# Geometric loss of signal in repeated DRAM reads without restore

**Student:** A one-transistor DRAM cell is read several times with the sense amplifiers disabled, and the bitline is precharged before each read. The signal is supposed to shrink by the same factor every time. If no charge leaks away, why should the second read give less than the first?

**Lecturer:** Because the first read moves charge between the cell and the bitline, and the precharge that follows resets the bitline without resetting the cell. To turn that into a formula we need a circuit, a definition of the signal and a list of premises.

## The circuit and the premises

**Lecturer:** The cell is a capacitor $C_s$ between a storage node, at potential $V_s$, and a plate, at potential $V_p$. An access transistor, controlled by the wordline, joins the storage node to the bitline, whose potential is $V_b$. A precharge switch joins the bitline to a supply at $V_{\mathrm{pre}}$. All potentials are measured from a common ground. Before the first read the storage node is at $V_c$.

A read, or activation, consists of turning the access transistor on and later off again. The signal $S_n$ of the $n$-th read is the value of $V_b-V_{\mathrm{pre}}$ at the end of that activation, before the next precharge. It carries a sign, and it equals the difference between the bitline and a reference line that has stayed at $V_{\mathrm{pre}}$.

**Student:** And what are you assuming about the parts?

**Lecturer:** Five things.

1. **Linear capacitors.** $C_s$ is constant and the plate is held at a fixed potential. The bitline has constant capacitances $C_j$ to conductors held at fixed potentials $U_j$, and their sum is $C_b$. No other capacitance is attached to either node. In particular, the switches store no charge and their control lines do not couple to the nodes.
2. **No leakage.** No current passes through a dielectric or through a switch that is off.
3. **No restore.** The sense amplifier is disabled and supplies no current to the bitline. Its input capacitance is counted in $C_b$. Nothing writes to the cell between reads, and no other cell is connected to the bitline.
4. **Complete precharge.** Before each activation, with the access transistor off, the bitline is brought to $V_{\mathrm{pre}}$. The precharge switch is turned off before the access transistor is turned on.
5. **Complete sharing.** Each activation lasts long enough for $V_s$ and $V_b$ to be taken as equal at its end.

## One activation

**Student:** You are going to invoke charge conservation. But the plate is connected to a supply, and so are the conductors around the bitline. Those supplies can deliver charge, so the circuit is not isolated.

**Lecturer:** The circuit as a whole is not, so we choose the part that is. Take the storage node, the bitline and the transistor channel between them. During an activation the precharge switch is off by premise 4, the amplifier supplies nothing by premise 3, and no current crosses a dielectric by premise 2. The supplies you mention deliver charge to the far electrodes of the capacitors, which lie outside the chosen part. The charge inside it is therefore constant. By premise 1 that charge is

$$
Q=C_s(V_s-V_p)+\sum_j C_j(V_b-U_j)=C_sV_s+C_bV_b-K, \tag{1}
$$

where $K=C_sV_p+\sum_j C_jU_j$. Since $K$ is fixed as well, at every time $t$ after the start of the activation

$$
C_sV_s(t)+C_bV_b(t)=C_sV_s(0)+C_bV_b(0). \tag{2}
$$

**Student:** The plate potential has disappeared. Surely the charge on the cell capacitor depends on it.

**Lecturer:** The charge does, but a change of that charge does not. The term $C_sV_p$ stands on both sides of the balance and cancels. The derivation needs the plate potential to be fixed, and places no condition on its value.

Now use premise 5 and put $V_s=V_b=V_{\mathrm{eq}}$ on the left of (2). Dividing by $C_s+C_b$ gives

$$
V_{\mathrm{eq}}=r\,V_s(0)+(1-r)\,V_b(0),\qquad r=\frac{C_s}{C_s+C_b}. \tag{3}
$$

We call $r$ the transfer ratio. Both capacitances are positive, so $0<r<1$, and $1-r=C_b/(C_s+C_b)$. The common potential is the mean of the two starting potentials, weighted by the capacitances.

**Student:** Premise 5 bothers me. A transistor is not a wire, and its conductance changes as the two potentials move. Why should they meet at all, and why should the meeting point be independent of the transistor?

**Lecturer:** Write the current from the storage node to the bitline as $G(t)\,(V_s-V_b)$. Here $G(t)$ is the ratio of current to voltage that the transistor has at time $t$, so it may depend on the potentials in any way. Require that the transistor stays on throughout the activation, in the sense that $G(t)\ge G_0$ for some positive constant $G_0$. The charge balances of the two nodes are

$$
C_s\frac{dV_s}{dt}=-G(t)(V_s-V_b),\qquad C_b\frac{dV_b}{dt}=G(t)(V_s-V_b). \tag{4}
$$

Their sum reproduces (2). Next divide each equation by its capacitance and subtract the second from the first. For the difference $D=V_s-V_b$ this gives $dD/dt=-G(t)D/C_{\mathrm{ser}}$, where $1/C_{\mathrm{ser}}=1/C_s+1/C_b$. The solution is

$$
D(t)=D(0)\exp\left[-\frac{1}{C_{\mathrm{ser}}}\int_0^t G(t')\,dt'\right],\qquad C_{\mathrm{ser}}=\frac{C_sC_b}{C_s+C_b}. \tag{5}
$$

The integral is at least $G_0t$, so $|D(t)|\le|D(0)|\exp(-G_0t/C_{\mathrm{ser}})$, which tends to zero. To recover the separate potentials, insert $V_s=V_b+D$ in (2) and divide by $C_s+C_b$. The result is $V_b+rD=V_{\mathrm{eq}}$, and hence

$$
V_b(t)=V_{\mathrm{eq}}-r\,D(t),\qquad V_s(t)=V_{\mathrm{eq}}+(1-r)\,D(t). \tag{6}
$$

Both tend to $V_{\mathrm{eq}}$. The conductance sets the speed of the approach and drops out of its end point. Premise 5 is the limit in which $G_0t/C_{\mathrm{ser}}$ is large.

**Student:** Then for the first read I put $V_s(0)=V_c$ and $V_b(0)=V_{\mathrm{pre}}$ in (3), and subtract $V_{\mathrm{pre}}$:

$$
S_1=rV_c+(1-r)V_{\mathrm{pre}}-V_{\mathrm{pre}}=r\,(V_c-V_{\mathrm{pre}}). \tag{7}
$$

That accounts for one factor of $r$. I still need to see where the others come from.

## From one read to the next

**Lecturer:** Follow the cell as well as the bitline. Let $u_n$ be the value of $V_s-V_{\mathrm{pre}}$ at the end of the $n$-th activation, and let $u_0=V_c-V_{\mathrm{pre}}$. Call it the deviation of the cell. One cycle has three stages.

First, the access transistor is off and the bitline is precharged. The storage node is isolated, so by premise 2 its charge is constant, and by premise 1 its potential is constant too. It keeps the deviation $u_{n-1}$ that the previous stage left, while the bitline goes to $V_{\mathrm{pre}}$.

Second, the precharge switch is turned off and the access transistor on. Equation (3) applies with $V_s(0)=V_{\mathrm{pre}}+u_{n-1}$ and $V_b(0)=V_{\mathrm{pre}}$, and gives

$$
V_{\mathrm{eq}}=r\,(V_{\mathrm{pre}}+u_{n-1})+(1-r)V_{\mathrm{pre}}=V_{\mathrm{pre}}+r\,u_{n-1}.
$$

Third, the access transistor is turned off. It stores no charge and the wordline couples to neither node, so both nodes stay at $V_{\mathrm{eq}}$. The bitline's deviation is the signal, and the cell's deviation is the starting value for the next cycle:

$$
S_n=r\,u_{n-1},\qquad u_n=r\,u_{n-1}. \tag{8}
$$

**Student:** The same factor in both? If the bitline receives the fraction $r$, I would expect the cell to keep the fraction $1-r$.

**Lecturer:** That would treat voltages as if they were shares of a conserved total. The conserved quantity is charge. Measured from the state in which both nodes are at $V_{\mathrm{pre}}$, the cell starts with the excess charge $C_su_{n-1}$. It ends with $C_s\,r\,u_{n-1}$, which is the fraction $r$. The bitline ends with $C_b\,r\,u_{n-1}$, and since $C_b\,r=C_s(1-r)$, that is the fraction $1-r$. So the charge fractions are $r$ and $1-r$, and they add to one. The two voltages are equal because the nodes were connected until their difference vanished.

**Student:** So the signal of one read is also the deviation that the cell offers to the next.

**Lecturer:** Yes, and induction finishes the derivation. The statement $u_n=r^nu_0$ holds for $n=0$. If it holds for $n-1$, then (8) gives $u_n=r\cdot r^{n-1}u_0=r^nu_0$. Since $S_n=u_n$ for every $n\ge1$,

$$
\boxed{\,S_n=(V_c-V_{\mathrm{pre}})\left(\frac{C_s}{C_s+C_b}\right)^{n}\,},\qquad n=1,2,3,\dots \tag{9}
$$

This is the signal of the $n$-th read under premises 1 to 5. The signals form a geometric sequence with ratio $r$. If instead a restore returned the cell to $V_c$ after each read, every cycle would start from $u_0$, and the first relation in (8) would give $r\,u_0$ each time.

**Student:** Does the cell then drain to ground, so that a stored high level turns into a stored low level?

**Lecturer:** It tends to $V_{\mathrm{pre}}$, because its potential after $n$ reads is $V_{\mathrm{pre}}+r^nu_0$ and $r^n$ tends to zero. A cell that starts above $V_{\mathrm{pre}}$ falls towards it, and a cell that starts below rises towards it. Since $r^n$ is positive, the signal keeps the sign of $u_0$ at every finite $n$. What shrinks is the separation of the two logic states. For initial levels $V_H$ and $V_L$, subtracting the two versions of (9) gives signals that differ by $(V_H-V_L)\,r^n$, whatever the precharge level.

## Where the charge goes

**Student:** The bitline is the same capacitor at every read and starts from the same potential. Why does it not take the same charge each time? That would make the decline linear.

**Lecturer:** The charge it takes is its capacitance times its change of potential, and that change is the signal. Let $q_n$ be the charge passed from the cell to the bitline in read $n$, counted negative if it goes the other way. Then

$$
q_n=C_bS_n=C_b\,r\,u_{n-1}=(1-r)\,C_su_{n-1}. \tag{10}
$$

Each read removes a fixed fraction of the excess charge still in the cell. A linear decline would need a fixed amount.

**Student:** But we assumed no leakage, and in the end the excess charge is neither in the cell nor on the bitline. Show me that the balance closes.

**Lecturer:** The precharge after read $k$ takes the bitline from $V_{\mathrm{pre}}+S_k$ back to $V_{\mathrm{pre}}$, so it passes the charge $C_bS_k=q_k$ to the precharge supply. Add these contributions for $n$ cycles. Multiplying $\sum_{k=1}^n r^k$ by $1-r$ cancels the intermediate terms and leaves $r-r^{n+1}$. With $r/(1-r)=C_s/C_b$ we obtain

$$
\sum_{k=1}^n q_k=C_bu_0\,\frac{r\,(1-r^n)}{1-r}=C_su_0\,(1-r^n). \tag{11}
$$

The cell still holds the excess charge $C_su_n=C_su_0r^n$. The two amounts add to $C_su_0$, the initial excess. The missing charge has gone into the precharge supply, or for negative $u_0$ has been drawn from it.

## Testing the two timing premises

**Student:** You blame the precharge, yet it takes place while the cell is disconnected. Suppose I skip it. Would the repeated activations not still wear the signal down?

**Lecturer:** Let us relax premise 4 and keep the others. Let the first read start from a fully precharged bitline, and let every later precharge leave a fixed fraction $\theta$ of the bitline's deviation, with $0\le\theta\le1$. Denote the signals in this case by $S_n^{\theta}$. After read $n-1$ both nodes have the deviation $S_{n-1}^{\theta}$. At the start of read $n$ the cell still has it, while the bitline has $\theta S_{n-1}^{\theta}$. The weights in (3) add to one, so (3) holds for deviations as it does for potentials. For $n\ge2$ it gives $S_n^{\theta}=[r+(1-r)\theta]\,S_{n-1}^{\theta}$. Starting from (7), we find

$$
S_n^{\theta}=r\,u_0\,\bigl[r+(1-r)\theta\bigr]^{n-1}. \tag{12}
$$

For $\theta=0$ this is (9). Skipping the precharge means $\theta=1$. The bracket is then one, and every read gives $r\,u_0$. The two nodes are already at the same potential when the transistor turns on again, so by (4) no current flows. The precharge causes the further loss by recreating a potential difference between the bitline and the cell.

**Student:** Then take the other premise. An activation has a finite length, and (5) does not reach zero in a finite time. Does that spoil the geometric law?

**Lecturer:** Reinstate premise 4 and relax premise 5. For this step take a constant on-resistance $R_{\mathrm{on}}=1/G$ and the same duration $t_w$ for every activation. By (5), an activation multiplies $D$ by

$$
\varepsilon=e^{-t_w/\tau},\qquad \tau=R_{\mathrm{on}}C_{\mathrm{ser}}.
$$

Mark the quantities of this case with a tilde. Read $n$ begins with $D(0)=\tilde u_{n-1}$ and has $V_{\mathrm{eq}}-V_{\mathrm{pre}}=r\,\tilde u_{n-1}$. Evaluating (6) at $t_w$ gives

$$
\tilde S_n=r(1-\varepsilon)\,\tilde u_{n-1},\qquad \tilde u_n=\bigl[r+(1-r)\varepsilon\bigr]\,\tilde u_{n-1}.
$$

The same induction as before, starting from $\tilde u_0=u_0$, yields

$$
\tilde S_n=r(1-\varepsilon)\,u_0\,\bigl[r+(1-r)\varepsilon\bigr]^{n-1}. \tag{13}
$$

The sequence is still geometric. Its first term is smaller than in (9), because less charge has reached the bitline. Its ratio is larger, because more has stayed in the cell. Dividing (13) by (9), and using $(1-r)/r=C_b/C_s$, gives

$$
\frac{\tilde S_n}{S_n}=(1-\varepsilon)\left(1+\varepsilon\,\frac{C_b}{C_s}\right)^{n-1}. \tag{14}
$$

For each fixed $n$ this tends to one as $t_w/\tau$ grows. For given $R_{\mathrm{on}}$ and $t_w$, it tells us how much error premise 5 introduces.

## How many reads can be resolved

**Student:** Go back to (9). If the sign survives every read, then the stored bit survives too. In what sense has anything been lost?

**Lecturer:** To answer that we need a criterion for detection. Suppose a signal counts as resolved when its magnitude is at least a fixed positive threshold $V_{\min}$, and suppose $|u_0|\ge V_{\min}$. Read $n$ is resolved when $|u_0|\,r^n\ge V_{\min}$. Taking logarithms gives $n\ln(1/r)\le\ln(|u_0|/V_{\min})$. The factor $\ln(1/r)=\ln(1+C_b/C_s)$ is positive, so we can divide by it without reversing the inequality. The number of resolved reads is

$$
N=\left\lfloor\frac{\ln\bigl(|V_c-V_{\mathrm{pre}}|/V_{\min}\bigr)}{\ln\bigl(1+C_b/C_s\bigr)}\right\rfloor, \tag{15}
$$

where the brackets denote the largest integer not exceeding their content. From read $N+1$ onwards the signal has the right sign but falls short of the threshold.

**Student:** Then I could double the stored deviation and get twice as many reads.

**Lecturer:** Doubling it adds $\ln2/\ln(1+C_b/C_s)$ to the quantity inside the brackets, so the gain is additive. Multiplying $|u_0|$ by $1/r$ raises $N$ by one, and gaining $m$ reads in this way takes the factor $r^{-m}$. Lowering $C_b/C_s$ acts on the denominator instead. It raises $r$, which both enlarges the first signal and slows the decline of the later ones.

## What three successive reads determine

**Student:** By (9), $S_2/S_1=r$, so two reads should give me the capacitance ratio without my knowing $V_c$. But if my reading of the bitline has an offset, that quotient is wrong.

**Lecturer:** A third read removes the offset. Let the readings be $M_n=S_n+V_{\mathrm{os}}$, with the same unknown offset $V_{\mathrm{os}}$ each time. Assume that the measuring circuit draws no current, that its capacitance is included in $C_b$, and that $u_0\ne0$. The offset cancels in the differences

$$
M_1-M_2=r(1-r)\,u_0,\qquad M_2-M_3=r^2(1-r)\,u_0.
$$

Their quotient is free of $u_0$ as well. With $C_b/C_s=1/r-1$ we get

$$
r=\frac{M_2-M_3}{M_1-M_2},\qquad \frac{C_b}{C_s}=\frac{M_1-2M_2+M_3}{M_2-M_3}. \tag{16}
$$

The offset follows from $S_2^2=S_1S_3$, which holds for three successive terms of a geometric sequence. In $(M_2-V_{\mathrm{os}})^2=(M_1-V_{\mathrm{os}})(M_3-V_{\mathrm{os}})$ the terms in $V_{\mathrm{os}}^2$ cancel, and the remaining linear equation gives

$$
V_{\mathrm{os}}=\frac{M_1M_3-M_2^2}{M_1-2M_2+M_3}. \tag{17}
$$

The readings do not determine $C_s$ and $C_b$ separately, since multiplying both by the same factor leaves (9) unchanged.

**Student:** But (12) and (13) are geometric sequences too. I could apply (16) to one of them and mistake its ratio for $r$.

**Lecturer:** You could, and knowing $u_0$ lets you detect the mistake. For a sequence whose ratio lies strictly between zero and one, the quotient of differences in (16) returns that ratio, and (17) returns the offset. Subtract the offset from the first reading and divide by $u_0$. Under premises 1 to 5 this first-read fraction and the ratio of the sequence are both $r$. With the incomplete precharge of (12), the ratio exceeds the first-read fraction by $(1-r)\theta$. With the incomplete sharing of (13), it exceeds it by

$$
r+(1-r)\varepsilon-r(1-\varepsilon)=\varepsilon.
$$

Either departure therefore makes the two numbers differ, whereas (9) requires them to agree.

## Three activations in test mode

**Student:** Put numbers in, then. The test mode keeps the sense amplifiers disabled for three successive activations, with a precharge before each.

**Lecturer:** Take a model cell with assumed capacitances $C_s$ = 10 fF and $C_b$ = 40 fF. The precharge level is 0.6 V, and the cell is written beforehand either to the high level 1.2 V or to the low level 0 V. The initial deviation is then 0.600 V for the high level and −0.600 V for the low level. Equation (3) gives $r$ = 0.200, and (9) gives the following results for this model.

| Read $n$ | Signal, high level (mV) | Cell after the read, high level (V) | Signal, low level (mV) | Cell after the read, low level (V) |
|---|---|---|---|---|
| 1 | 120 | 0.7200 | −120 | 0.4800 |
| 2 | 24 | 0.6240 | −24 | 0.5760 |
| 3 | 4.80 | 0.6048 | −4.80 | 0.5952 |

**Student:** I will check the charge for the high level. The initial excess is $C_su_0$ = 6 fC. By (10) the three reads pass 4.80 fC, 0.960 fC and 0.192 fC to the bitline, which makes 5.952 fC, as (11) requires. The cell keeps 0.048 fC, so the balance closes. But the table rests on complete sharing. How much would a finite activation change it?

**Lecturer:** Assume an on-resistance of 50 kΩ and an activation lasting 5 ns. Then $C_{\mathrm{ser}}$ = 8 fF, $\tau$ = 0.400 ns and $\varepsilon$ = 3.73 × 10⁻⁶. By (14), the relative change $\tilde S_n/S_n-1$ is −3.73 × 10⁻⁶ for the first read, 1.12 × 10⁻⁵ for the second and 2.61 × 10⁻⁵ for the third. All three are smaller in magnitude than one part in ten thousand.

**Student:** And if the readings carry an offset?

**Lecturer:** With an assumed offset of 3 mV, the readings for the high level are 123 mV, 27 mV and 7.80 mV. The plain quotients $M_2/M_1$ = 0.220 and $M_3/M_2$ = 0.289 both exceed $r$. Equation (16) returns $r$ = 0.200 and $C_b/C_s$ = 4, and (17) returns the offset of 3 mV.

**Student:** That leaves the question of whether the bit can still be resolved at the third activation.

**Lecturer:** Assume a threshold $V_{\min}$ = 15 mV, applied to the signal itself. The quantity inside the brackets of (15) is 2.29 for either stored level, so $N$ = 2. The first two activations are resolved. The third gives a signal of magnitude 4.80 mV, which is below the threshold, and it leaves the model cell with the fraction $r^3$ = 0.00800 of its initial deviation from the precharge level.

As the read number $n$ grows, the high-level signal (9) falls along a straight line on the logarithmic scale of the plot, where only whole values of $n$ are actual reads and $C_s$ = 10 fF and $u_0$ = 0.600 V are held fixed. The line of the model cell, with $C_b$ = 40 fF, crosses the threshold of 15 mV between the second and third reads. Lowering $C_b$ to 20 fF or 10 fF both raises the first signal and flattens the line, so that $N$ becomes 3 or 5, respectively.

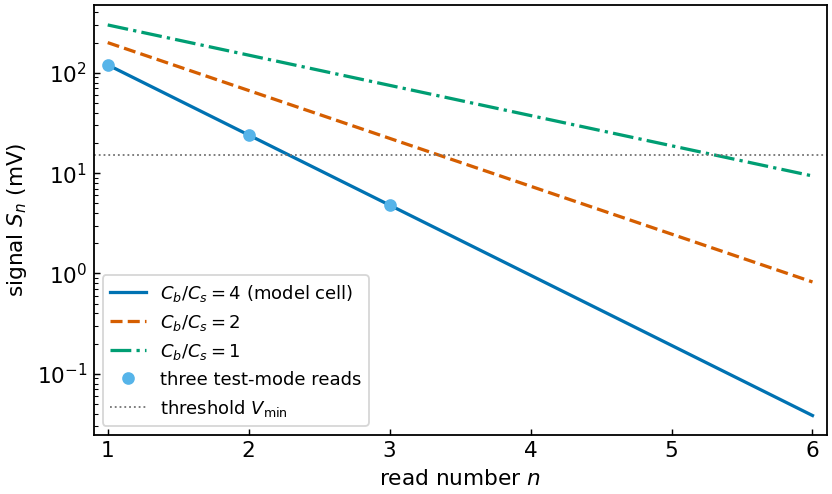

